# Percolation threshold of thin flakes: comments in the margin

**The line under comment.** Thin discs of diameter $D$ and thickness $t$, isotropically oriented, first form an unbounded connected cluster at the volume fraction

$$f_c=\frac{2B_c}{\pi}\,\frac{t}{D},\qquad B_c=N_c\langle V_{ex}\rangle,\qquad \langle V_{ex}\rangle=\frac{\pi^2D^3}{8}.$$

Here $N_c$ is the critical number of discs per volume. The comments use these conventions:

- The disc centres form a Poisson process of density $N$. The normals are independent of the centres and of each other.
- Discs may overlap, and two discs are in contact when they share a point.
- $f=Nv$ is the summed flake volume per total volume, with $v=\pi D^2t/4$.
- $B=N\langle V_{ex}\rangle$ holds at any density, and $B_c$ is its value at the threshold.

The numbers are for nickel flakes in silicone, modelled as discs with $D=$ 15 µm and $t=$ 0.5 µm. The model takes nothing but these two lengths from the flakes.

## 1. "Excluded volume": where the sine comes from

Fix one disc of zero thickness and radius $R=D/2$. The excluded volume is the volume of all centre positions of a second disc, at fixed orientation, for which the two discs meet.

Let the normals enclose the angle $\gamma$, with $\sin\gamma\neq0$. The two planes then share a direction $\mathbf e$. Let $\mathbf u_1$ and $\mathbf u_2$ be the unit vectors perpendicular to $\mathbf e$ in each plane. The discs meet when the vector between their centres is a sum of one vector from each disc, because a disc is symmetric about its centre:

$$\mathbf r=(x_1+x_2)\mathbf e+y_1\mathbf u_1+y_2\mathbf u_2 ,\qquad x_i^2+y_i^2\le R^2 .$$

At fixed $y_1,y_2$ the coordinate along $\mathbf e$ covers a length $2\sqrt{R^2-y_1^2}+2\sqrt{R^2-y_2^2}$. The area element perpendicular to $\mathbf e$ is $\sin\gamma\,dy_1dy_2$. Each of the two square roots contributes a disc area $\pi R^2$ times a width $2R$, so

$$V_{ex}(\gamma)=4\pi R^3\sin\gamma=\frac{\pi}{2}D^3\sin\gamma .$$

## 2. "Mean": which average is meant

For isotropic normals the density of $\gamma$ on $0\le\gamma\le\pi$ is $\tfrac12\sin\gamma$. Hence

$$\langle\sin\gamma\rangle=\frac12\int_0^{\pi}\sin^2\gamma\,d\gamma=\frac{\pi}{4},\qquad \langle V_{ex}\rangle=\frac{\pi}{2}D^3\cdot\frac{\pi}{4}=\frac{\pi^2D^3}{8}.$$

The average runs over all pairs of flakes, whether or not they touch. The first normal can be held fixed during the average, and by isotropy the result does not depend on it. Comment 4 rests on this point.

## 3. "$B_c$": why it is a number

For discs of zero thickness, $D$ is the sole length in the contact geometry. Measuring all positions in units of $D$ turns the density into $ND^3$ and leaves every contact unchanged. The threshold is therefore a fixed value of $ND^3$, and $B_c=\pi^2N_cD^3/8$ is a pure number.

The thickness enters afterwards, through the volume of one flake:

$$f_c=N_cv=\frac{8B_c}{\pi^2D^3}\cdot\frac{\pi D^2t}{4}=\frac{2B_c}{\pi}\frac{t}{D}.$$

## 4. The smallest model: one number per flake

Scaling leaves the value of $B_c$ open. A model without closed loops of contacts fixes it.

Start from one flake. The number of flakes that cut it is Poisson distributed, with mean

$$N\int V_{ex}(\gamma)\,\frac{d\Omega'}{4\pi}=N\langle V_{ex}\rangle=B ,$$

whatever its normal. Now let each flake reached in this way have its own fresh contacts, again Poisson distributed with mean $B$, and let no two branches meet. The contacts form a random tree.

The normals of touching flakes are correlated, since a contact at angle $\gamma$ carries the weight $\sin\gamma$. This correlation does not affect the count, because the number of fresh contacts has the same distribution for every normal. All orientations collapse into one kind of flake, and $B$ is the one parameter left.

## 5. The threshold in closed form

The mean number of flakes in generation $k$ is $B^k$. For $B<1$ the mean tree size is

$$\sum_{k=0}^{\infty}B^k=\frac{1}{1-B}.$$

Let $q$ be the probability that the tree is finite. It is finite when every branch is finite, so

$$q=\sum_{k=0}^{\infty}e^{-B}\frac{B^k}{k!}\,q^k=e^{-B(1-q)} .$$

With $S=1-q$, the probability that a flake starts an unbounded tree, this reads $S=1-e^{-BS}$. By the theorem on branching processes, $q$ is the smallest non-negative root, hence $S$ is the largest root. The right-hand side is concave in $S$ and has slope $B$ at $S=0$, so a positive root exists when $B>1$ and not when $B\le1$. Therefore

$$B_c=1,\qquad f_c^{tree}=\frac{2}{\pi}\frac{t}{D}.$$

On the principal branch $W$ of the Lambert function the solution is

$$S=1+\frac{W(-Be^{-B})}{B}.$$

Solved for the loading instead, it becomes

$$f=\frac{2}{\pi}\frac{t}{D}\cdot\frac{-\ln(1-S)}{S}=\frac{2}{\pi}\frac{t}{D}\left(1+\frac S2+\dots\right).$$

As $S\to0$ this returns the threshold. Just above it, $S$ rises as $2(B-1)$.

## 6. Numbers for the flakes

The tree gives $f_c^{tree}=$ 2.12 %, at a density of 2.40 × 10⁸ flakes per cm³. For four loadings, $B=f/f_c^{tree}$ yields:

| Loading $f$ (%) | $B$ | Mean tree size | $S$ |
|---|---|---|---|
| 1 | 0.471 | 1.89 | 0 |
| 2 | 0.942 | 17.4 | 0 |
| 3 | 1.41 | infinite | 0.522 |
| 4 | 1.88 | infinite | 0.762 |

The threshold lies between the second and the third row, where $B$ passes 1.

The probability $S$ that a flake starts an unbounded tree is plotted against the loading $f$, for discs of zero thickness in the contact geometry, with $D=$ 15 µm and $t=$ 0.5 µm in the flake volume. It stays at zero up to $f_c^{tree}=$ 2.12 %, leaves the axis there with a kink, and flattens towards 1 at higher loadings.

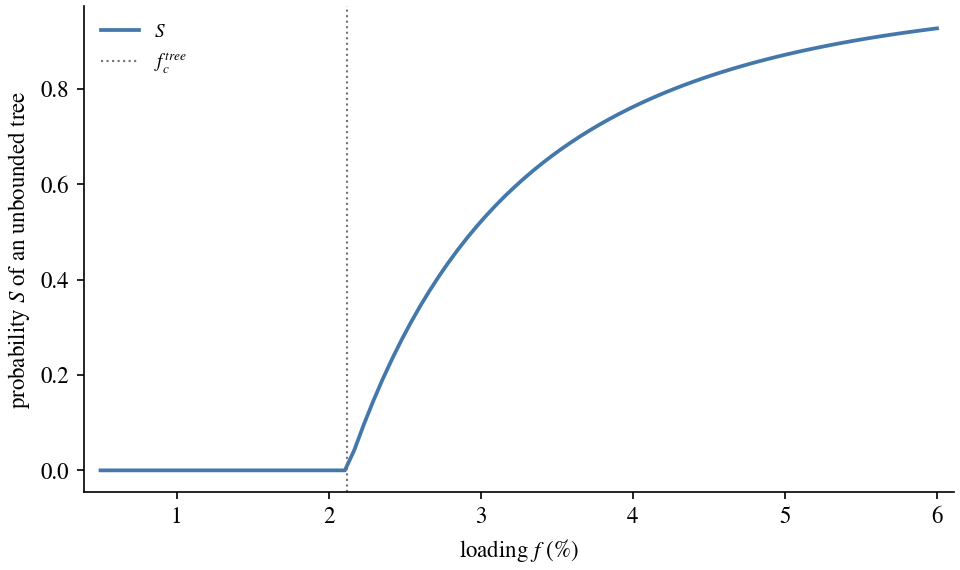

## 7. "Isotropically oriented": what the word does

Two perpendicular normals are enough to show what isotropy supplies. Let a fraction $p$ of the flakes have the first normal and $1-p$ the second, with $0<p<1$. Parallel flakes have zero excluded volume, and perpendicular ones have $\pi D^3/2$. With $a=N\pi D^3/2$, the mean numbers of fresh contacts form the matrix

$$K=\begin{pmatrix}0&a(1-p)\\ ap&0\end{pmatrix},\qquad \lambda=\pm a\sqrt{p(1-p)} .$$

Rows label the flake and columns label its contacts. The tree becomes unbounded with positive probability when the larger eigenvalue exceeds 1. The pair average, however, is $B=2ap(1-p)$. At the threshold

$$B_c=2\sqrt{p(1-p)},\qquad f_c=\frac{t}{2D\sqrt{p(1-p)}} .$$

For $p=\tfrac12$ both kinds of flake have equally many contacts, and $B_c=1$ returns. The threshold is then $f_c=t/D=$ 3.33 %. It differs from the isotropic value because the mean of $\sin\gamma$ is $\tfrac12$ instead of $\pi/4$.

For $p=$ 0.9 the matrix gives $B_c=$ 0.600 and $f_c=$ 5.56 %. Setting $B_c=1$ with the pair average would give 9.26 %. The mean excluded volume fixes the tree threshold by itself when every orientation has the same mean number of contacts, and isotropy guarantees that.

## 8. The tree against discs in space

In space, several chains of contacts can end at the same disc. This turns the tree result into a bound.

Add a disc to the Poisson process and count the chains of $n$ further distinct discs in which each disc cuts the one before it. By the Mecke formula, the expected number of chains is an integral over the positions and normals of the $n$ discs. Integrating over the last disc first gives a factor $B$, independent of the normal before it. Repeating the step gives $B^n$. Every disc in the cluster is the end of at least one chain, so

$$\langle\text{cluster size}\rangle\le\sum_{n=0}^{\infty}B^n=\frac1{1-B}\qquad(B<1).$$

A finite mean excludes an unbounded cluster. Hence

$$B_c\ge1,\qquad f_c\ge\frac{2}{\pi}\frac tD .$$

The general statement and the tree thus share the factor $2t/(\pi D)$, and the geometry of closed loops enters through $B_c$ alone. With an assumed $B_c=$ 2.3 for discs in space, the threshold of the model flakes is $f_c=$ 4.88 %, above the tree value of 2.12 %.

## 9. "Volume fraction": summed or covered

Volume shared by overlapping flakes is counted once for each of them in $f=Nv$. For a Poisson process, a point is left uncovered with probability $e^{-Nv}$, so the covered fraction is

$$\phi=1-e^{-f}=f-\frac{f^2}{2}+\dots$$

At the threshold found with the assumed $B_c$ this gives $\phi_c=$ 4.76 %. Since $f_c$ is proportional to $t/D$, the two fractions agree to first order in $t/D$.

## 10. "Thin": what has been dropped

Now give the flakes their thickness in the contact geometry too, as solid cylinders. For two congruent convex bodies with isotropic relative orientation, the kinematic formula of integral geometry gives

$$\langle V_{ex}\rangle=2v+A\,b ,$$

where $A$ is the surface area and $b$ the width averaged over all directions. For the cylinder

$$A=\frac{\pi D^2}{2}+\pi Dt,\qquad b=\frac t2+\frac{\pi D}{4}.$$

Multiplying out yields

$$\langle V_{ex}\rangle=\frac{\pi^2D^3}{8}\left[1+\left(2+\frac6\pi\right)\frac tD+\frac4\pi\frac{t^2}{D^2}\right].$$

For the model flakes the bracket equals 1.13. The tree still has $B_c=1$, because its argument uses isotropy and not the shape. Its threshold becomes

$$f_c^{tree}=\frac{v}{\langle V_{ex}\rangle}=\frac{2}{\pi}\frac tD\left[1+\left(2+\frac6\pi\right)\frac tD+\frac4\pi\frac{t^2}{D^2}\right]^{-1},$$

which is 1.88 % instead of 2.12 %. Including the thickness in the contact geometry puts the tree threshold below $2t/(\pi D)$, since it adds contacts at a given density. The expression $2t/(\pi D)$ is the leading term for small $t/D$.

For cylinders in space, the scaling of comment 3 leaves the ratio $t/D$ as a second variable, so $B_c$ may depend on it. The pure number $B_c$ in the opening line belongs to the limit $t/D\to0$.